# Pinning at stepped and smooth n-MoSe₂

**Student:** Steps add surface states, so they pin the Fermi level. Why a whole scaling study?

**Lecturer:** Because the number of states doesn't settle it. Take the dark electrode, with states in equilibrium with the semiconductor bulk. Let $\phi_{sc}$ be the upward band bending in volts, $U$ the electrode potential and $e>0$. All the solution-side drop lies across a constant Helmholtz capacitance $C_H$ per area, and no ions adsorb. Then $dU=d\phi_{sc}+d\phi_H$, and charge balance gives $C_H\,d\phi_H=(C_{sc}+C_{ss})\,d\phi_{sc}$. Hence

$$S=\frac{d\phi_{sc}}{dU}=\frac{1}{1+r},\qquad r=\frac{C_{sc}+C_{ss}}{C_H}.$$

**Student:** And the barrier height?

**Lecturer:** In volts, it is $\phi_{sc}$ plus a constant fixed by the bulk doping. At equilibrium with a redox couple $U=U_{redox}$, so $S$ is also the slope of barrier height against redox potential.

## The states

**Student:** What is $C_{ss}$ for one level?

**Lecturer:** With $N_{ss}$ states per area and half filling at $\phi_s$, the occupancy is $f=1/(1+e^x)$, where $x=e(\phi_{sc}-\phi_s)/kT$. The charge is $-eN_{ss}f$ plus a constant, so

$$C_{ss}=\frac{e^2N_{ss}}{kT}f(1-f),$$

with peak $e^2N_{ss}/4kT$ at $f=1/2$.

**Student:** Real steps might give a spread of levels.

**Lecturer:** Then spread the states uniformly over an energy width $W$, with density $D_{ss}=N_{ss}/W$. Since $f(1-f)/kT=-df/dE$, integration at half filling gives

$$C_{ss}=\frac{e^2N_{ss}}{W}\tanh\frac{W}{4kT}.$$

Three dimensionless groups remain: $c=C_{sc}/C_H$, $\nu=e^2N_{ss}/(kTC_H)$ and $w=W/kT$. Thus $r=c+(\nu/w)\tanh(w/4)$.

## Limits and crossovers

| Regime | Leading form with correction |
|---|---|
| $r\ll1$ | $S\approx1-r$ |
| $r\gg1$ | $S\approx(1/r)(1-1/r)$ |
| $w\ll1$ | $C_{ss}\approx(e^2N_{ss}/4kT)(1-w^2/48)$ |
| $w\gg1$ | $C_{ss}\approx e^2D_{ss}(1-2e^{-w/2})$ |

**Student:** So cooling strengthens pinning?

**Lecturer:** For a narrow level at half filling, yes: its peak scales as $1/T$. For $w\gg1$ the leading term $e^2D_{ss}$ contains no temperature. The two leading forms meet at $W=4kT$, which is 103 meV at 300 K. Raising $C_H$ at fixed $C_{sc}+C_{ss}$ lowers $r$; the crossover is $r=1$.

**Student:** Where does doping enter?

**Lecturer:** Through $C_{sc}$. For a fully depleted layer with uniform ionised donors, $Q_{sc}=\sqrt{2\varepsilon eN_D\phi_{sc}}$, so $C_{sc}=\sqrt{\varepsilon eN_D/2\phi_{sc}}$. It grows as $N_D^{1/2}$ and falls as $\phi_{sc}^{-1/2}$. It reaches $C_H$ at $N_D=2\phi_{sc}C_H^2/(\varepsilon e)$.

## How wide is the plateau?

**Student:** Surely a narrow level pins over exactly $eN_{ss}/C_H$.

**Lecturer:** That is the extra Helmholtz drop from emptying every state. The width depends on where you put the edges. Set $c=0$ and choose $S=1/2$, which requires $\nu>4$. There $\nu f(1-f)=1$, so $x=\pm2\,\mathrm{arcosh}(\sqrt\nu/2)$. Adding the changes in $\phi_{sc}$ and $\phi_H$ gives

$$\frac{e\,\Delta U}{kT}=\nu\sqrt{1-\frac4\nu}+4\,\mathrm{arcosh}\frac{\sqrt\nu}{2}\approx\nu+2\ln\nu-2$$

for $\nu\gg1$. The leading width is $eN_{ss}/C_H$; the correction is logarithmic.

## Numbers for the electrode

**Student:** Now convince me with MoSe₂.

**Lecturer:** Assume one state per lattice period along each straight step. With terrace width $L$, $N_{ss}=1/(aL)$, where the compiled $a$ is 3.289 Å (arXiv:1605.07067). Also assume $C_H=$ 0.1 F m⁻², relative permittivity 10, $N_D=$ 10¹⁷ cm⁻³ and half filling at $\phi_{sc}=$ 0.4 V. Then $c=$ 0.0133, and $c=1$ would need $N_D=$ 5.64 × 10²⁰ cm⁻³.

For the spread case, let $W$ equal the compiled bulk indirect gap, 1.09 eV (Li 2013, temperature not stated).

| Model surface | Stepped | Smooth |
|---|---|---|
| $L$ (nm) | 10 | 1000 |
| $N_{ss}$ (cm⁻²) | 3.04 × 10¹³ | 3.04 × 10¹¹ |
| $\nu$ | 18.8 | 0.188 |
| $S$, narrow level | 0.175 | 0.943 |
| $S$, spread over gap | 0.685 | 0.983 |

For a narrow level, $C_{ss}=C_H$ at $L=$ 47.1 nm; for the spread states, at 4.47 nm. The stepped model lies between these crossovers. Its narrow-level drop $eN_{ss}/C_H$ is 0.487 V, while its half-slope width at $c=0$ is 0.578 V.

Terrace width $L$ is varied in this plot of $S$ for the two distributions of states, with $T=$ 300 K, $C_H=$ 0.1 F m⁻², relative permittivity 10, $N_D=$ 10¹⁷ cm⁻³, half filling at $\phi_{sc}=$ 0.4 V and, for the spread states, $W=$ 1.09 eV held fixed. Both curves rise as the steps become sparser, but the narrow level has the smaller $S$, and so the stronger pinning, at every $L$ shown. The vertical lines mark where $C_{ss}=C_H$ in each case.

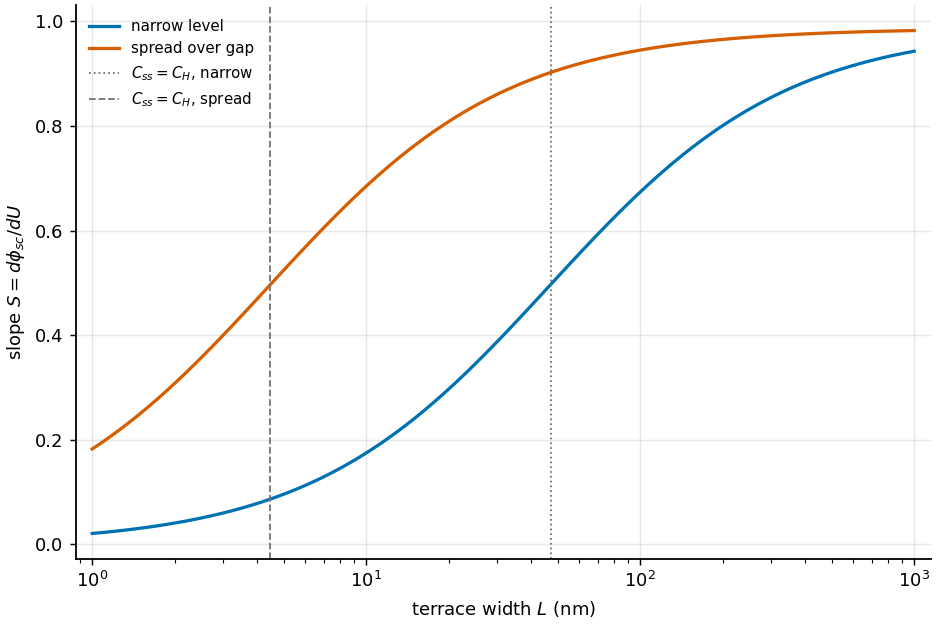

**Student:** And the iodide?

**Lecturer:** For $\mathrm{I_3^-+2e^-\rightleftharpoons3I^-}$, the Nernst equation says that a tenfold drop in iodide activity at fixed triiodide activity raises $U_{redox}$ by $(3kT/2e)\ln10=$ 89.3 mV. Centre that change on half filling of the narrow level. To first order, the barrier rises by 15.6 mV on the stepped model and 84.2 mV on the smooth one.

**Student:** So the same steps could pin strongly or weakly.

**Lecturer:** Yes: compare $C_{ss}$ with $C_H$, and $W$ with $4kT$.